\section*{Why do the energy denominators vanish from the adiabatic polarisation current?}

\textbf{Question.} I want the polarisation that builds up in an insulator while a parameter $\lambda$ of its Hamiltonian is changed slowly. First-order perturbation theory gives me wave functions with a factor $1/(E_m-E_n)$ and a sum over all empty bands. The formula I am supposed to reach is
\begin{equation}
\frac{d\mathbf P}{d\lambda}=\frac{e f}{(2\pi)^3}\sum_n\int d^3k\;2\,\mathrm{Im}\,\langle\partial_\lambda u_{n\mathbf k}|\nabla_{\mathbf k}u_{n\mathbf k}\rangle ,
\end{equation}
which has neither. Where do they go, and how is the sign fixed? I would also like to see the formula at work for a shear strain of zincblende ZnS with clamped ions. There the lattice itself changes shape, so I am not sure what $\mathbf k$ means.

\bigskip
\textbf{Answer.} The velocity matrix element carries the same energy difference in its numerator, so the two cancel band by band. Completeness then removes the sum over bands. The sign follows from the electron charge $-e$. Here is the whole calculation, with strain treated at the end.

\subsection*{Premises and conventions}

\begin{itemize}
\item $e>0$, and an electron has charge $-e$. Each filled band holds $f$ electrons per $\mathbf k$, so $f=2$ for spin-degenerate bands.
\item The electrons are independent and move in a given Hamiltonian $H(\lambda)$. There is no macroscopic electric field, so $H(\lambda)$ has the periodicity of the lattice. The lattice vectors do not depend on $\lambda$ in the coordinates $\mathbf x$ being used.
\item At each $\lambda$ and $\mathbf k$ a gap separates filled from empty bands. I also take the filled bands to be non-degenerate, so that each $|u_{n\mathbf k}\rangle$ can be differentiated.
\item $\lambda(t)$ starts from rest and changes smoothly and slowly. Terms of order $\dot\lambda^2$ and $\ddot\lambda$ are dropped.
\item $\mathbf P$ is the electronic part of the polarisation, defined through its change: $d\mathbf P/dt=\mathbf j$, with $\mathbf j$ the cell-averaged electronic current density.
\end{itemize}

Bloch's theorem lets us work at fixed $\mathbf k$ with
\begin{equation}
H_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf x}He^{i\mathbf k\cdot\mathbf x},\qquad H_{\mathbf k}|u_{n\mathbf k}\rangle=E_{n\mathbf k}|u_{n\mathbf k}\rangle,\qquad \langle u_{m\mathbf k}|u_{n\mathbf k}\rangle=\delta_{mn}.
\end{equation}
Since $H$ stays periodic while $\lambda$ changes, $\mathbf k$ is conserved. I write $|n\rangle$ for $|u_{n\mathbf k}\rangle$ and $\nabla$ for $\nabla_{\mathbf k}$.

\subsection*{Step 1: the velocity operator}

The Heisenberg equation gives $\mathbf v=(i/\hbar)[H,\mathbf x]$. Differentiating $H_{\mathbf k}$ gives
\begin{equation}
\nabla H_{\mathbf k}=e^{-i\mathbf k\cdot\mathbf x}\,i\,(H\mathbf x-\mathbf xH)\,e^{i\mathbf k\cdot\mathbf x}.
\end{equation}
The velocity acting on the periodic parts is therefore
\begin{equation}
\mathbf v_{\mathbf k}=\frac1\hbar\nabla H_{\mathbf k}.
\end{equation}

Its matrix elements follow from $H_{\mathbf k}|m\rangle=E_m|m\rangle$. Take the gradient and project on $\langle n|$ with $n\ne m$:
\begin{equation}
\langle n|\nabla H_{\mathbf k}|m\rangle=(E_m-E_n)\langle n|\nabla m\rangle=(E_n-E_m)\langle\nabla n|m\rangle .
\end{equation}
The last form uses $\nabla\langle n|m\rangle=0$. The same projection with $n=m$ gives $\langle n|\nabla H_{\mathbf k}|n\rangle=\nabla E_n$.

\subsection*{Step 2: the state to first order in $\dot\lambda$}

Write the evolving state as
\begin{equation}
|\psi_n(t)\rangle=e^{i\varphi_n(t)}\left(|n\rangle+\dot\lambda\,|w_n\rangle\right),\qquad \langle n|w_n\rangle=0 .
\end{equation}
Its norm is 1 up to order $\dot\lambda^2$. Insert it in $i\hbar\,\partial_t|\psi_n\rangle=H_{\mathbf k}|\psi_n\rangle$ and keep first order:
\begin{equation}
-\hbar\dot\varphi_n\left(|n\rangle+\dot\lambda|w_n\rangle\right)+i\hbar\dot\lambda\,|\partial_\lambda n\rangle=E_n|n\rangle+\dot\lambda H_{\mathbf k}|w_n\rangle .
\end{equation}
Projection on $\langle n|$ fixes the phase:
\begin{equation}
-\hbar\dot\varphi_n=E_n-i\hbar\dot\lambda\langle n|\partial_\lambda n\rangle .
\end{equation}
This is real, because $\partial_\lambda\langle n|n\rangle=0$ makes $\langle n|\partial_\lambda n\rangle$ imaginary. In the term that already carries $\dot\lambda$ we may put $-\hbar\dot\varphi_n=E_n$. Projection on $\langle m|$ with $m\neq n$ then gives
\begin{equation}
E_n\langle m|w_n\rangle+i\hbar\langle m|\partial_\lambda n\rangle=E_m\langle m|w_n\rangle ,
\end{equation}
and hence
\begin{equation}
\langle m|w_n\rangle=\frac{i\hbar\,\langle m|\partial_\lambda n\rangle}{E_m-E_n}.
\end{equation}
This is the energy denominator you found.

\subsection*{Step 3: the denominators cancel}

The expected velocity in the evolving state is
\begin{equation}
\langle\mathbf v\rangle_n=\frac1\hbar\nabla E_n+2\dot\lambda\,\mathrm{Re}\sum_{m\ne n}\langle n|\mathbf v_{\mathbf k}|m\rangle\langle m|w_n\rangle .
\end{equation}
Insert the matrix elements of steps 1 and 2:
\begin{equation}
\langle n|\mathbf v_{\mathbf k}|m\rangle\langle m|w_n\rangle=\frac{E_n-E_m}{\hbar}\,\langle\nabla n|m\rangle\,\frac{i\hbar\langle m|\partial_\lambda n\rangle}{E_m-E_n}=-i\,\langle\nabla n|m\rangle\langle m|\partial_\lambda n\rangle .
\end{equation}
Both the energy difference and $\hbar$ have gone. Since $\mathrm{Re}(-iz)=\mathrm{Im}\,z$,
\begin{equation}
\langle\mathbf v\rangle_n=\frac1\hbar\nabla E_n+2\dot\lambda\,\mathrm{Im}\sum_{m\ne n}\langle\nabla n|m\rangle\langle m|\partial_\lambda n\rangle .
\end{equation}
The missing term $m=n$ is $\langle\nabla n|n\rangle\langle n|\partial_\lambda n\rangle$, a product of two imaginary numbers. It is real and can be added without changing the imaginary part. The sum is now complete, $\sum_m|m\rangle\langle m|=1$, so
\begin{equation}
\langle\mathbf v\rangle_n=\frac1\hbar\nabla E_n+2\dot\lambda\,\mathrm{Im}\,\langle\nabla n|\partial_\lambda n\rangle
=\frac1\hbar\nabla E_n-2\dot\lambda\,\mathrm{Im}\,\langle\partial_\lambda n|\nabla n\rangle .
\end{equation}

\subsection*{Step 4: from velocity to polarisation}

A crystal of volume $\mathcal V$ has $\mathcal V\,d^3k/(2\pi)^3$ allowed wave vectors in $d^3k$. An electron in one of these states contributes $-e\langle\mathbf v\rangle_n/\mathcal V$ to the current density. Summing over the filled bands gives
\begin{equation}
\mathbf j=-\frac{ef}{(2\pi)^3}\sum_n\int d^3k\,\langle\mathbf v\rangle_n .
\end{equation}
The term $\nabla E_n$ integrates to zero, because $E_{n\mathbf k}$ is periodic in reciprocal space and the integral covers one full zone. What remains is proportional to $\dot\lambda$. With $\mathbf j=\dot\lambda\,d\mathbf P/d\lambda$,
\begin{equation}
\boxed{\;\frac{d\mathbf P}{d\lambda}=\frac{ef}{(2\pi)^3}\sum_n\int d^3k\;2\,\mathrm{Im}\,\langle\partial_\lambda u_{n\mathbf k}|\nabla_{\mathbf k}u_{n\mathbf k}\rangle\;}
\end{equation}
The plus sign is the product of two minus signs, one from the charge and one from exchanging the two derivatives.

\subsection*{Why this is a Berry curvature}

Define the Berry connection $\mathcal A_\mu=i\langle n|\partial_\mu n\rangle$, where $\mu$ is $\lambda$ or a component $k_\alpha$. In its curl the mixed second derivatives cancel:
\begin{equation}
\Omega_{\lambda\alpha}=\partial_\lambda\mathcal A_\alpha-\partial_\alpha\mathcal A_\lambda=i\left(\langle\partial_\lambda n|\partial_\alpha n\rangle-\langle\partial_\alpha n|\partial_\lambda n\rangle\right)=-2\,\mathrm{Im}\,\langle\partial_\lambda n|\partial_\alpha n\rangle .
\end{equation}
The integrand of the boxed result is thus $-\Omega_{\lambda\alpha}$. A change of phase $|n\rangle\to e^{i\chi}|n\rangle$ sends $\mathcal A_\mu$ to $\mathcal A_\mu-\partial_\mu\chi$ and leaves $\Omega_{\lambda\alpha}$ as it was, so the current does not depend on how the phases are chosen.

Transitions between two filled bands $n$ and $m$ also drop out of the total. Their joint contribution contains
\begin{equation}
\mathrm{Im}\left(\langle\partial_\lambda n|m\rangle\langle m|\nabla n\rangle+\langle\partial_\lambda m|n\rangle\langle n|\nabla m\rangle\right).
\end{equation}
Orthogonality gives $\langle\partial_\lambda m|n\rangle=-\langle m|\partial_\lambda n\rangle$ and $\langle n|\nabla m\rangle=-\langle\nabla n|m\rangle$. The second product is then the complex conjugate of the first, and the imaginary parts cancel.

\subsection*{What $\mathbf k$ means under strain}

Let a material point with lattice-attached coordinate $\mathbf x$ sit at $(1+\varepsilon)\mathbf x$ in the laboratory. For the shear, $\varepsilon_{xy}=\varepsilon_{yx}=\gamma/2$ and the other components are zero. In the coordinates $\mathbf x$ the lattice vectors stay fixed, and $\mathbf k$ is the wave vector conjugate to $\mathbf x$. The role of $\lambda$ is played by $\gamma$.

The current in these coordinates is the charge that crosses planes carried along with the lattice, per unit time and per unstrained area. The polarisation it builds up is the proper one, and I define
\begin{equation}
e_{14}=\left.\frac{dP_z}{d\gamma}\right|_{\gamma=0}.
\end{equation}
``Clamped ions'' means that the ions keep their fractional coordinates. They then cross none of these planes, so the electronic formula gives the whole of $e_{14}$.

\subsection*{A two-band model of the zincblende crystal}

To have something that can be worked out in full, take a model with one orbital per site. A Zn site lies at the origin, and its four S neighbours lie at
\begin{equation}
\boldsymbol\delta_{1}=\tfrac a4(1,1,1),\quad \boldsymbol\delta_2=\tfrac a4(1,-1,-1),\quad \boldsymbol\delta_3=\tfrac a4(-1,1,-1),\quad \boldsymbol\delta_4=\tfrac a4(-1,-1,1).
\end{equation}
The site energies are $+\Delta$ on Zn and $-\Delta$ on S, with $\Delta>0$. The lower band is filled, so $f=2$. The orbitals are assumed orthonormal and carried along with the lattice, $\mathbf x$ is assumed diagonal in them, and their amplitudes are assumed to obey the Schr\"odinger equation with the matrix
\begin{equation}
H_{\mathbf k}=\begin{pmatrix}\Delta&g\\ g^*&-\Delta\end{pmatrix},\qquad g=\sum_jt_j\,e^{i\mathbf k\cdot\boldsymbol\delta_j}.
\end{equation}

\textbf{Curvature of the lower band.} The energies are $\pm E$ with $E=\sqrt{\Delta^2+|g|^2}$. With $c=E+\Delta$ and $N^2=c^2+|g|^2=2Ec$, the eigenvectors are
\begin{equation}
|-\rangle=\frac1N\begin{pmatrix}-g\\ c\end{pmatrix},\qquad |+\rangle=\frac1N\begin{pmatrix}c\\ g^*\end{pmatrix}.
\end{equation}
As in step 1, for either derivative $\partial_\mu$,
\begin{equation}
\langle+|\partial_\mu-\rangle=-\frac{\langle+|\partial_\mu H_{\mathbf k}|-\rangle}{2E}=-\frac{c^2\,\partial_\mu g-g^2\,\partial_\mu g^*}{2EN^2}.
\end{equation}
Multiply the complex conjugate of this for $\mu=\gamma$ by the same expression for $\mu=k_z$. The two cross terms are complex conjugates of each other and add to a real number. The others leave
\begin{equation}
2\,\mathrm{Im}\,\langle\partial_\gamma-|\partial_{k_z}-\rangle=\frac{c^4-|g|^4}{2E^2N^4}\,\mathrm{Im}\left(\partial_\gamma g^*\,\partial_{k_z}g\right).
\end{equation}
Now $|g|^2=(E-\Delta)c$, so $c^2-|g|^2=2\Delta c$ and $(c^4-|g|^4)/N^4=2\Delta c/(2Ec)=\Delta/E$. Therefore
\begin{equation}
2\,\mathrm{Im}\,\langle\partial_\gamma-|\partial_{k_z}-\rangle=\frac{\Delta}{2E^3}\,\mathrm{Im}\left(\partial_\gamma g^*\,\partial_{k_z}g\right).
\end{equation}

\textbf{Effect of the shear.} Let $s_1=s_4=+1$ and $s_2=s_3=-1$. The strained bond lengths $d_j$ and the unstrained length $d_0$ satisfy
\begin{equation}
\frac{d_j^2}{d_0^2}=1+\frac{2s_j\gamma}{3}+\frac{\gamma^2}{6}.
\end{equation}
I assume that the hopping follows $t_j=t\,d_0^2/d_j^2$. At $\gamma=0$ this gives $\partial_\gamma t_j=-2ts_j/3$. Also $\delta_{jz}=as_j/4$. With
\begin{equation}
S=\sum_js_j\,e^{i\mathbf k\cdot\boldsymbol\delta_j}
\end{equation}
the two derivatives become
\begin{equation}
\partial_\gamma g=-\frac{2t}{3}S,\qquad \partial_{k_z}g=\frac{iat}{4}S,\qquad \mathrm{Im}\left(\partial_\gamma g^*\,\partial_{k_z}g\right)=-\frac{at^2}{6}|S|^2 .
\end{equation}

\textbf{Zone integral.} The primitive cell has volume $a^3/4$, so $\int d^3k/(2\pi)^3$ equals $4/a^3$ times the zone average, written $\langle\cdots\rangle$. Together with $f=2$,
\begin{equation}
e_{14}=2e\cdot\frac4{a^3}\left\langle-\frac{\Delta at^2|S|^2}{12E^3}\right\rangle=-\frac{2e}{3a^2}\,rJ,\qquad r=\frac{\Delta}{t},\qquad J=\left\langle\frac{|S|^2}{(r^2+|G|^2)^{3/2}}\right\rangle ,
\end{equation}
where $G=g/t$ at $\gamma=0$ and $t>0$. Let $S'$ and $S''$ be the sums like $S$ in which bond 1 shares its sign with bond 2 or bond 3 instead of bond 4. The four sign patterns of $G,S,S',S''$ are mutually orthogonal, so
\begin{equation}
|G|^2+|S|^2+|S'|^2+|S''|^2=16 .
\end{equation}
Rotations about $(1,1,1)$ permute bonds 2, 3 and 4. They leave $G$ unchanged as a function on the zone and turn $S$ into $S'$ and $S''$. In the average $|S|^2$ may therefore be replaced by $(16-|G|^2)/3$:
\begin{equation}
J=\frac13\left\langle\frac{16+r^2}{(r^2+|G|^2)^{3/2}}-\frac1{(r^2+|G|^2)^{1/2}}\right\rangle .
\end{equation}
Both terms follow from the Laplace transform of the Bessel function $J_0$ and its derivative with respect to $r$:
\begin{equation}
\int_0^\infty e^{-rx}J_0(|G|x)\,dx=\frac1{(r^2+|G|^2)^{1/2}},\qquad
\int_0^\infty x\,e^{-rx}J_0(|G|x)\,dx=\frac r{(r^2+|G|^2)^{3/2}} .
\end{equation}
To average $J_0(|G|x)$ over the zone, write it as the mean of $\exp[ix\,\mathrm{Re}(e^{i\chi}G)]$ over an angle $\chi$. The exponential is a product of four factors $\exp(ix\cos\phi_j)$ with $\phi_j=\mathbf k\cdot\boldsymbol\delta_j+\chi$. For integers $n_j$, the mean of $\exp(i\sum_jn_j\phi_j)$ over $\chi$ and $\mathbf k$ vanishes unless $\sum_jn_j=0$ and $\sum_jn_j\boldsymbol\delta_j=0$, which requires all $n_j=0$. The four phases are thus independent and uniformly distributed, and each factor averages to $J_0(x)$. Hence $\langle J_0(|G|x)\rangle=J_0(x)^4$ and
\begin{equation}
J=\frac13\int_0^\infty\left[\frac{(16+r^2)\,x}r-1\right]e^{-rx}J_0(x)^4\,dx .
\end{equation}

\subsection*{Numerical illustration}

Take the assumed model parameters $a=$ 5.4 \AA, $\Delta=$ 2 eV and $t=$ 1 eV. Then $r=$ 2.00, and the integral is $J=$ 0.266. The charge scale is $e/a^2=$ 0.549 C/m$^2$, and the result is
\begin{equation}
e_{14}=-\frac{2e}{3a^2}\,rJ=\text{-0.195 C/m}^2 .
\end{equation}
To first order, a shear $\gamma$ of 0.1\,\% changes $P_z$ by −1.95 × 10⁻⁴ C/m$^2$. With Zn at the origin and S at $\frac a4(1,1,1)$, a positive $\gamma$ thus polarises this model crystal towards $-z$.

$e_{14}$ is plotted against the site-energy parameter $\Delta$, with $t=$ 1 eV and $a=$ 5.4 \AA{} held fixed; the vertical line marks the value of $\Delta$ used above. The coefficient stays negative over the whole range shown, and its magnitude falls steadily as $\Delta$ grows.

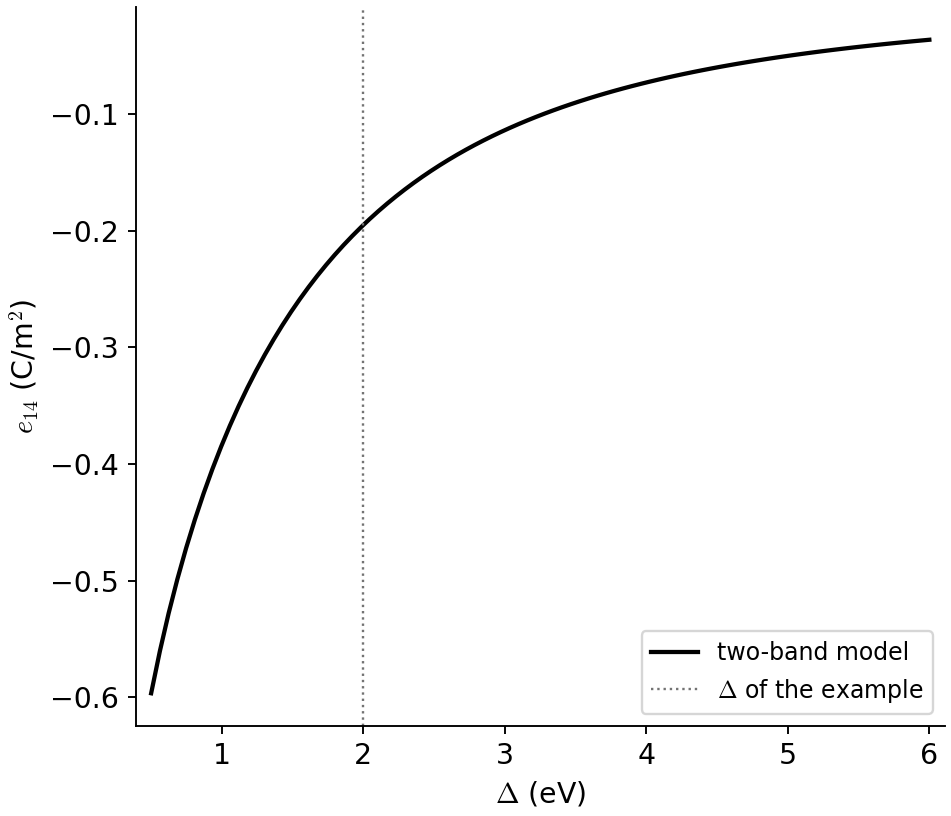

